## What is the smallest model that gives 1/f charge noise from oxide traps, prefactor included?

I model the charge noise of a quantum dot in a silicon MOS device by traps in the gate oxide. The traps exchange electrons with a reservoir at the silicon interface by tunnelling, and they are spread evenly over 2 nm of SiO₂ depth. Each trap should give a Lorentzian spectrum, yet for $N$ equal traps I am told to expect

$$S(\omega)=\frac{\pi N s^2}{\omega\,\ln(\Gamma_2/\Gamma_1)},\qquad \Gamma_1\ll\omega\ll\Gamma_2 .$$

Where do the $1/\omega$, the $\pi$ and the logarithm come from? Is there a model small enough to solve by hand, so that I can put in numbers and compare it with this formula? And does it still work if the traps sit at fixed depths?

## Answer

One trap with two charge states is enough, provided that its depth is random and uniformly distributed. Its depth-averaged spectrum has a closed form that contains the $1/\omega$ law, the flat part below it and the $1/\omega^2$ tail above it. For $N$ independent traps the result is multiplied by $N$.

### Conventions and premises

Let $x(t)$ be the deviation of the dot energy from its mean, and $C(t)=\langle x(t)x(0)\rangle$. I use the two-sided spectrum in angular frequency,

$$S(\omega)=\int_{-\infty}^{\infty}C(t)\,e^{i\omega t}\,dt,\qquad \langle x^2\rangle=\int_{-\infty}^{\infty}\frac{d\omega}{2\pi}\,S(\omega).$$

The trap is empty ($n=0$) or filled ($n=1$). It fills at rate $p\Gamma$ and empties at rate $(1-p)\Gamma$, so $\Gamma$ is the **sum** of the two rates and $p$ is the mean occupation. Filling the trap shifts the dot energy by $u$.

The premises are:

- $u$ and $p$ do not depend on the trap depth $z$.
- Both rates carry the same tunnelling factor, $\Gamma(z)=\Gamma_2e^{-z/\lambda}$.
- The depth is uniformly distributed over $0\le z\le d$.

The slowest rate is then $\Gamma_1=\Gamma_2e^{-d/\lambda}$, and I write $L=\ln(\Gamma_2/\Gamma_1)=d/\lambda$.

### Step 1: one trap at a fixed depth

The probabilities $(P_0,P_1)$ obey $\dot P=WP$ with

$$W=\Gamma\begin{pmatrix}-p&1-p\\ p&-(1-p)\end{pmatrix},\qquad W^2=-\Gamma W .$$

The second relation sums the exponential series:

$$e^{Wt}=1+\frac{1-e^{-\Gamma t}}{\Gamma}\,W .$$

A trap that is filled at time 0 is therefore filled at time $t>0$ with probability $p+(1-p)e^{-\Gamma t}$. Multiplying by the initial probability $p$, subtracting $p^2$ and including the energy shift gives

$$C(t)=s^2e^{-\Gamma|t|},\qquad s^2=u^2p(1-p).$$

Negative times follow from stationarity, $C(-t)=C(t)$. The Fourier integral is the Lorentzian

$$S_\Gamma(\omega)=2s^2\int_0^\infty e^{-\Gamma t}\cos\omega t\,dt=\frac{2s^2\,\Gamma}{\Gamma^2+\omega^2}.$$

### Step 2: average over the depth

Since $dz=-\lambda\,d\Gamma/\Gamma$, a uniform depth means a rate density

$$P(\Gamma)=\frac{1}{L\,\Gamma},\qquad \Gamma_1\le\Gamma\le\Gamma_2 .$$

This is uniform in $\ln\Gamma$. Its factor $1/\Gamma$ cancels the $\Gamma$ in the numerator of the Lorentzian, which leaves an elementary integral:

$$\bar S(\omega)=\frac{2s^2}{L}\int_{\Gamma_1}^{\Gamma_2}\frac{d\Gamma}{\Gamma^2+\omega^2}
=\frac{2s^2}{L\,\omega}\left[\arctan\frac{\Gamma_2}{\omega}-\arctan\frac{\Gamma_1}{\omega}\right],\qquad\omega>0 .$$

For $N$ independent traps the cross-correlations vanish, because each deviation has zero mean. The spectra add, and the mean spectrum is $S(\omega)=N\bar S(\omega)$.

### Step 3: compare with the general statement

Divide this spectrum by the power law $S_{\rm law}=\pi Ns^2/(L\omega)$. With $\arctan y=\pi/2-\arctan(1/y)$ for $y>0$,

$$r(\omega)=\frac{S(\omega)}{S_{\rm law}(\omega)}=1-\frac{2}{\pi}\left[\arctan\frac{\Gamma_1}{\omega}+\arctan\frac{\omega}{\Gamma_2}\right].$$

Because $\arctan y<y$ for $y>0$, the relative shortfall obeys

$$0<1-r(\omega)<\frac{2}{\pi}\left(\frac{\Gamma_1}{\omega}+\frac{\omega}{\Gamma_2}\right).$$

This vanishes when $\Gamma_1/\omega\to0$ and $\omega/\Gamma_2\to0$, which proves the $1/\omega$ law with its factor $\pi$. The other two limits of the closed form are

$$S\to\frac{2Ns^2}{L}\left(\frac1{\Gamma_1}-\frac1{\Gamma_2}\right)\quad(\omega\ll\Gamma_1),\qquad
S\to\frac{2Ns^2(\Gamma_2-\Gamma_1)}{L\,\omega^2}\quad(\omega\gg\Gamma_2).$$

The ratio $r$ is unchanged by $\omega\to\Gamma_1\Gamma_2/\omega$. Setting its derivative to zero gives one maximum, at $\omega=\sqrt{\Gamma_1\Gamma_2}$. The area is also right: each Lorentzian integrates to $s^2$, so the full spectrum integrates to $Ns^2$.

### Step 4: numbers

For the model oxide, take these assumed parameters: a decay length $\lambda=$ 0.1 nm of the rate, a fastest rate $\Gamma_2=$ 10⁸ s⁻¹, $N=$ 10 traps, and an rms energy shift $s=$ 1.0 µeV per trap. With $d=$ 2 nm this gives $L=$ 20 and $\Gamma_1=$ 0.206 s⁻¹.

The spectra below are in µeV² s, which is the same as µeV²/Hz.

| $\omega$ | $\omega$ (s⁻¹) | closed form $S$ | power law $S_{\rm law}$ | ratio $r$ |
|---|---|---|---|---|
| $\Gamma_1/10$ | 0.0206 | 4.84 | 76.2 | 0.06345 |
| $\Gamma_1$ | 0.206 | 3.81 | 7.62 | 0.50000 |
| $10\,\Gamma_1$ | 2.06 | 0.714 | 0.762 | 0.93655 |
| $\sqrt{\Gamma_1\Gamma_2}$ | 4540 | 3.46 × 10⁻⁴ | 3.46 × 10⁻⁴ | 0.99994 |
| $\Gamma_2/10$ | 1.00 × 10⁷ | 1.47 × 10⁻⁷ | 1.57 × 10⁻⁷ | 0.93655 |
| $\Gamma_2$ | 1.00 × 10⁸ | 7.85 × 10⁻⁹ | 1.57 × 10⁻⁸ | 0.50000 |
| $10\,\Gamma_2$ | 1.00 × 10⁹ | 9.97 × 10⁻¹¹ | 1.57 × 10⁻⁹ | 0.06345 |

Between $10\,\Gamma_1$ and $\Gamma_2/10$, a span of 6.69 decades, the shortfall is at most 6.35 percent. This follows from the single maximum of $r$ and its equal values at the two ends.

In the first row, the closed form is 0.9967 times its flat limit. In the last row, it is 0.9967 times its $1/\omega^2$ limit.

The closed form follows the power law well inside the range from $\Gamma_1$ to $\Gamma_2$, levels off below $\Gamma_1$ and falls more steeply above $\Gamma_2$. Both spectra are plotted against $\omega$ for the model oxide, with $d=$ 2 nm, $\lambda=$ 0.1 nm, $\Gamma_2=$ 10⁸ s⁻¹, $N=$ 10 and $s=$ 1.0 µeV held fixed.

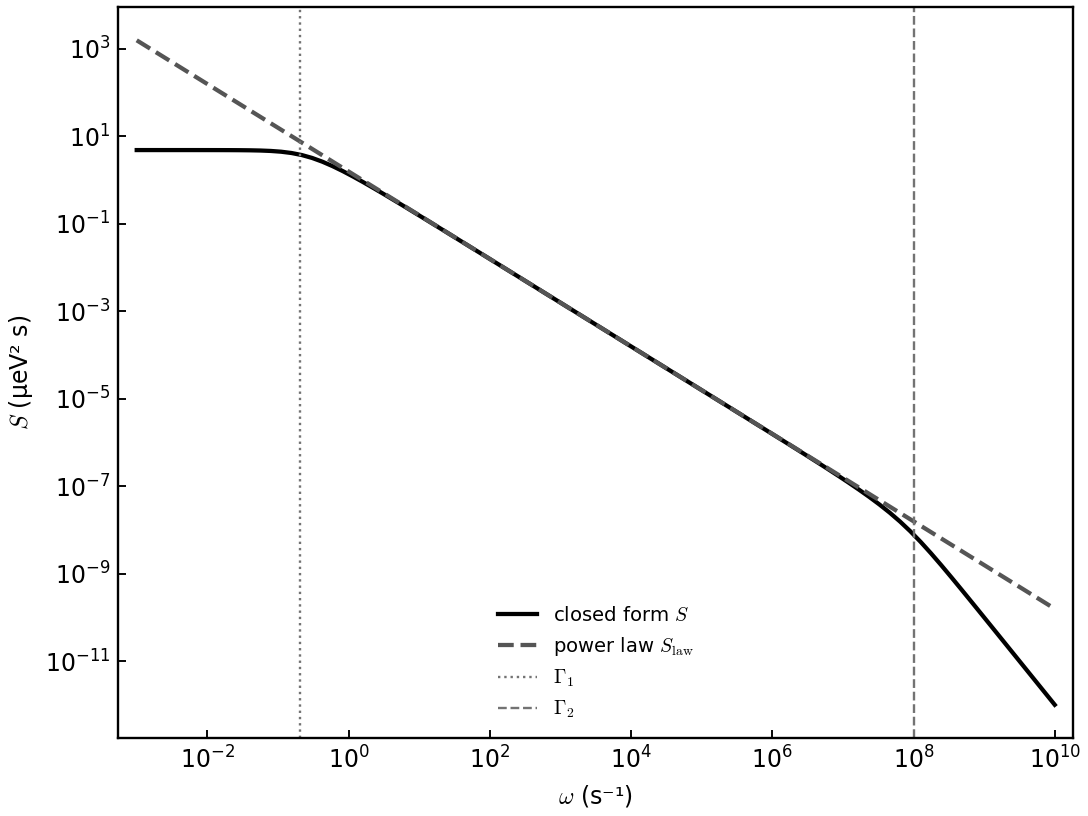

For a one-sided spectrum in ordinary frequency $f=\omega/2\pi>0$, the conversion is $S_1(f)=2S(2\pi f)$. The power law becomes

$$S_1(f)=\frac{N s^2}{L\,f}.$$

The $\pi$ has cancelled, so a prefactor has a meaning only together with its spectral convention. At 1 Hz this law gives 0.500 µeV²/Hz, and the closed form gives 0.490 µeV²/Hz.

### Where the π comes from

Multiply one Lorentzian by $\omega$:

$$\frac{\omega S_\Gamma(\omega)}{s^2}=\frac{2\Gamma\omega}{\Gamma^2+\omega^2}=\operatorname{sech}\!\left(\ln\frac{\omega}{\Gamma}\right).$$

On a logarithmic rate axis every trap contributes a bump of the same shape, with area $\int_{-\infty}^{\infty}\operatorname{sech}y\,dy=\pi$. There are $N/L$ traps per unit of $\ln\Gamma$, hence $\omega S=\pi Ns^2/L$ when the bump lies well inside the range.

The same picture tells you which depth you are listening to. The bump is centred at

$$z_*(\omega)=\lambda\ln\frac{\Gamma_2}{\omega}.$$

Traps whose rates lie within a factor of 10 of $\omega$, on either side, supply the fraction $(4/\pi)\arctan10-1=$ 0.873 of the power-law value. At 1 Hz these traps lie between 1.43 nm and 1.89 nm in the model oxide.

### Fixed depths: ten traps and no average

Now put the 10 traps at the centres of equal slices, $z_j=(j-\tfrac12)d/N$. Neighbouring values of $\ln\Gamma$ differ by $a=L/N=$ 2, and

$$\omega S(\omega)=s^2\sum_{j=1}^{N}\operatorname{sech}\!\left(\ln\frac{\omega}{\Gamma_j}\right),\qquad \omega S_{\rm law}=\frac{\pi s^2}{a}.$$

To see how the sum approaches the law, continue the ladder of rates to infinity in both directions at fixed $a$. The Fourier transform of the bump is $\int\operatorname{sech}(y)\,e^{iky}dy=\pi\operatorname{sech}(\pi k/2)$, and Poisson summation gives

$$\frac{S}{S_{\rm law}}=1+2\sum_{m=1}^{\infty}\operatorname{sech}\!\left(\frac{\pi^2m}{a}\right)\cos\!\left(\frac{2\pi m}{a}\ln\frac{\omega}{\Gamma_j}\right).$$

The average over one period of $\ln\omega$ is 1, so the ladder follows the $1/\omega$ law with a log-periodic ripple. Its first harmonic has relative amplitude $2\operatorname{sech}(\pi^2/a)=$ 0.0288.

The finite sum over the ten traps gives

- $S/S_{\rm law}=$ 1.0289 at $\omega=\Gamma_5$, on a trap rate;
- $S/S_{\rm law}=$ 0.9714 at $\omega=\sqrt{\Gamma_1^{\rm edge}\Gamma_2^{\rm edge}}$, midway between two trap rates on the logarithmic axis. Here the label "edge" marks the limits $\Gamma_1,\Gamma_2$ of the distribution, as distinct from the rates of traps 1 and 2.

So the one-trap model gives the law as a depth average, while these ten evenly spaced traps give it in a single device up to the stated ripple.